Energy spectrum of interface traps from the fall time in charge pumping

Result

In an n-channel transistor with fixed gate swing and fixed rise time, the charge per cycle Q and the fall time tf give the interface trap density at the energy Ee:

Dit(Ee) = −[1/(q A kT)] dQ/d ln(tf)
Ee = Ei − kT ln(vth σn ni te), with te proportional to tf

This page solves the smallest model behind the formula, a single trap level, and then builds continuous spectra from it.

Conventions

- q is the positive elementary charge and A is the gate area. Dit counts traps per area and per energy.
- Energies are electron energies, counted upward. Ei is the intrinsic level at the interface.
- vth is the thermal velocity, σn the electron capture cross-section and ni the intrinsic carrier density.
- Q is q times the net number of electrons that pass from the conduction band to the valence band through the traps in one cycle. The dc substrate current from the traps has magnitude Q times the pulse frequency.

Premises

1. The gate moves linearly between a low level below flat band VFB and a high level above threshold VT.
2. Above VT every trap fills with an electron. Below VFB every trap captures a hole. Both processes finish within their phases.
3. Between VT and VFB there is no capture. On the falling edge the traps emit electrons to the conduction band; on the rising edge they emit holes to the valence band.
4. The traps are independent, and σn is the same for all of them. Carriers are nondegenerate, and any degeneracy factor is absorbed into the trap energy.

The time for electron emission is the part of the falling edge spent between VT and VFB:

te = tf (VT − VFB)/ΔVG

where ΔVG is the gate swing. With the swing, VT and VFB fixed, ln(te) and ln(tf) differ by a constant.

One level: the cycle

Put N traps at one energy Et. Detailed balance gives the electron emission rate of each:

en = κ exp[(Et − Ei)/kT], with κ = vth σn ni

Follow the mean occupation of one trap, starting from a filled trap in the high phase.

- Falling edge. The occupation f obeys df/dt = −en f for the time te. A fraction S = exp(−en te) keeps its electron, and 1 − S returns electrons to the conduction band.
- Low phase. The remaining electrons recombine with holes. This contributes S per trap.
- Rising edge. A fraction H of the traps keeps its hole. The others, 1 − H, emit the hole, which means that they take an electron from the valence band.
- High phase. The fraction H captures electrons from the conduction band.

The net number of electrons leaving the conduction band per trap is H − (1 − S). The net number entering the valence band is S − (1 − H). The two are equal, as a periodic cycle requires, so

Q = q N (S + H − 1)

H depends on the rising edge alone. At fixed rise time it drops out of the derivative:

dQ/d ln(tf) = −q N x exp(−x), with x = en te

One level: what the formula returns

Call the right-hand side of the result the apparent density Dcp. For the single level it is

Dcp = [N/(A kT)] x exp(−x)

The definition of Ee says κ te = exp[−(Ee − Ei)/kT]. Hence x = exp[(Et − Ee)/kT], and Dcp is a function of the distance between Ee and Et.

Position. The derivative of x exp(−x) with respect to ln(x) is x (1 − x) exp(−x). It vanishes at x = 1, where Ee = Et. The peak stands exactly at the trap energy, with height N/(e A kT), where e is the base of natural logarithms.

Area. Since dEe = −kT dx/x, the integral of Dcp over all Ee is (N/A) ∫ exp(−x) dx from 0 to ∞, which equals N/A. The formula counts the traps exactly.

Width. The true spectrum is a line of zero width. The apparent one has a full width at half maximum of 2.45 kT, because emission from one level is spread exponentially in time.

Numbers for the single level

Take T = 300 K and fall times from 10 ns to 10000 ns. The gate swing is 4 V and the area is 10⁻⁷ cm². The model uses these assumed parameters:

- VT − VFB = 1 V
- vth = 10⁷ cm/s
- σn = 10⁻¹⁵ cm²
- ni = 10¹⁰ cm⁻³
- N = 100 traps at Et − Ei = 0.3 eV

The emission rate is then en = 1.10 × 10⁷ s⁻¹. The peak condition en te = 1 is met at te = 91.2 ns, which means tf = 365 ns. This lies inside the range of fall times.

tf (ns) | Ee − Ei (eV) | x = en te | S | Dcp (cm⁻² eV⁻¹)
10 | 0.393 | 0.0274 | 0.973 | 1.03 × 10⁹
100 | 0.333 | 0.274 | 0.760 | 8.06 × 10⁹
365 | 0.300 | 1 | 0.368 | 1.42 × 10¹⁰
1000 | 0.274 | 2.74 | 0.0646 | 6.84 × 10⁹
10000 | 0.214 | 27.4 | 1.26 × 10⁻¹² | 1.34

The full width at half maximum is 63.2 meV. Between the shortest and the longest fall time, the integral of Dcp over Ee is (N/A)(S₁ − S₂), with S₁ taken at the shortest time and S₂ at the longest. The scan therefore recovers a fraction 0.973 of the traps.

What does the formula make of a single sharp level? The curve shows Dcp against Ee − Ei for the 100 traps at Et − Ei = 0.3 eV, with T = 300 K and A = 10⁻⁷ cm² held fixed. Its peak stands at the trap energy, and it falls more steeply towards low energies than towards high ones.

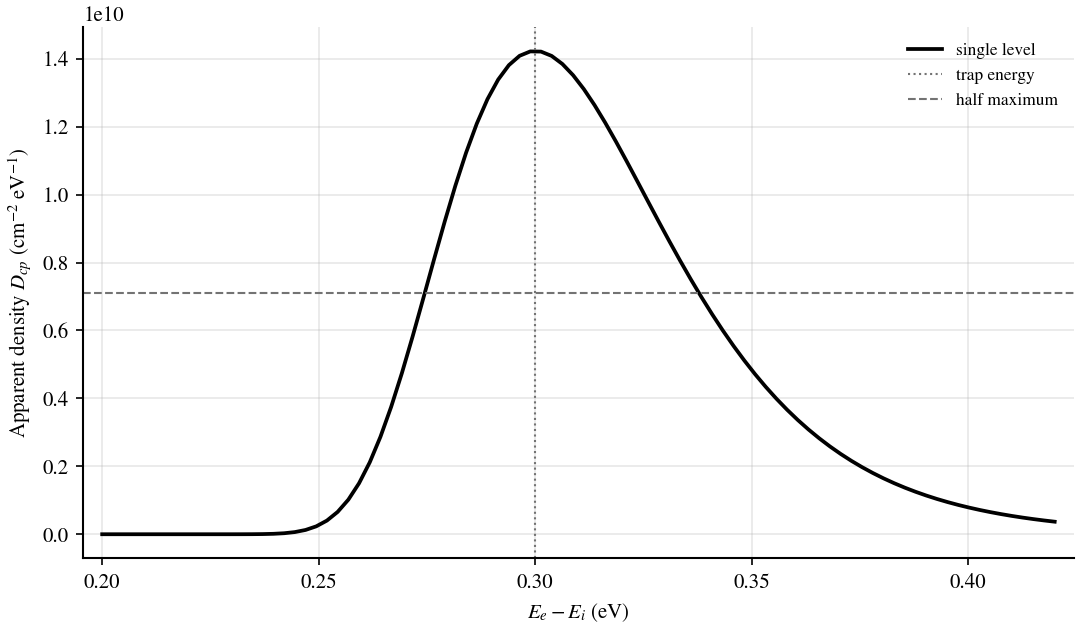

Comparison with the general statement

The general statement follows from a sharp cut. Let every trap above Ee emit its electron during the falling edge and every trap below Ee keep it. Let the rising edge set a corresponding lower limit Eh, with Eh < Ee. Then

Q = q A ∫ Dit(E) dE, from Eh to Ee

A longer fall time lowers the upper limit, with dEe/d ln(tf) = −kT. Fixed rise conditions hold Eh in place. Differentiating gives dQ/d ln(tf) = −q A kT Dit(Ee), which is the result.

The single level shows what replaces the sharp cut when the exponential emission law is kept. A continuous spectrum is a sum of levels, so its apparent density is

Dcp(Ee) = ∫ Dit(E) w[(E − Ee)/kT] dE/kT, with w(u) = exp(u − exp(u))

The weight w has unit area and its maximum at u = 0. Three spectra, each extended over all energies in the integral, can be solved in closed form.

1. Constant density. The unit area of w gives Dcp = Dit. The formula is exact at every Ee.

2. Linear density. The mean of u under w is −γ, where γ is Euler's constant. Therefore Dcp(Ee) = Dit(Ee − γ kT). The value is exact if it is assigned to an energy γ kT below Ee. At the temperature used here this shift is 14.9 meV.

3. Exponential density, Dit proportional to exp(E/E0) with E0 > 0. The substitution x = exp(u) turns the integral into a gamma function, and Dcp(Ee) = Γ(1 + kT/E0) Dit(Ee). The slope of ln(Dcp) against Ee is exact, while the magnitude carries a constant factor. For an assumed E0 of 0.1 eV the factor is 0.905.

A constant density in a finite gap

For silicon, take the band gap of 1.12 eV at 300 K (compiled value, Wing 2021) and assume that Ei lies at midgap. Let the model density be constant, D0, from Ei up to the conduction band edge Ec. Integrating the weight between these limits gives

Dcp/D0 = exp(−κ te) − exp{−κ te exp[(Ec − Ei)/kT]}

The first term falls short of 1 by an amount that grows with te. The second term shrinks as te grows. Taking the first at the longest fall time and the second at the shortest bounds the relative error over the whole range: it is at most 2.5 × 10⁻⁴. The scanned energies, from 0.214 eV to 0.393 eV above Ei, stay inside the upper half of the gap.

With an assumed D0 of 10¹¹ cm⁻² eV⁻¹, the formula predicts the drop in charge between tf = 100 ns and tf = 1000 ns:

Q(100 ns) − Q(1000 ns) = q A kT D0 ln(10) = 9.54 × 10⁻¹⁷ C

This is 595 electrons per cycle. Summing the exact single-level charges over the finite band gives a drop that is smaller by a fraction 9.8 × 10⁻⁶.

What an error in σn does

The factor in front of dQ/d ln(tf) does not contain σn, so the magnitude of Dcp does not depend on the value chosen for it. The energy label does. Using a cross-section ten times too large lowers every Ee by kT ln(10) = 59.5 meV. The spectrum moves along the energy axis without changing shape.

Summary

Under the four premises, the fall-time derivative places a single level at its true energy and counts its traps exactly, but gives the line a finite width. For a density constant over all energies it returns the density itself. For other spectra it returns the average with weight w, whose width is set by kT.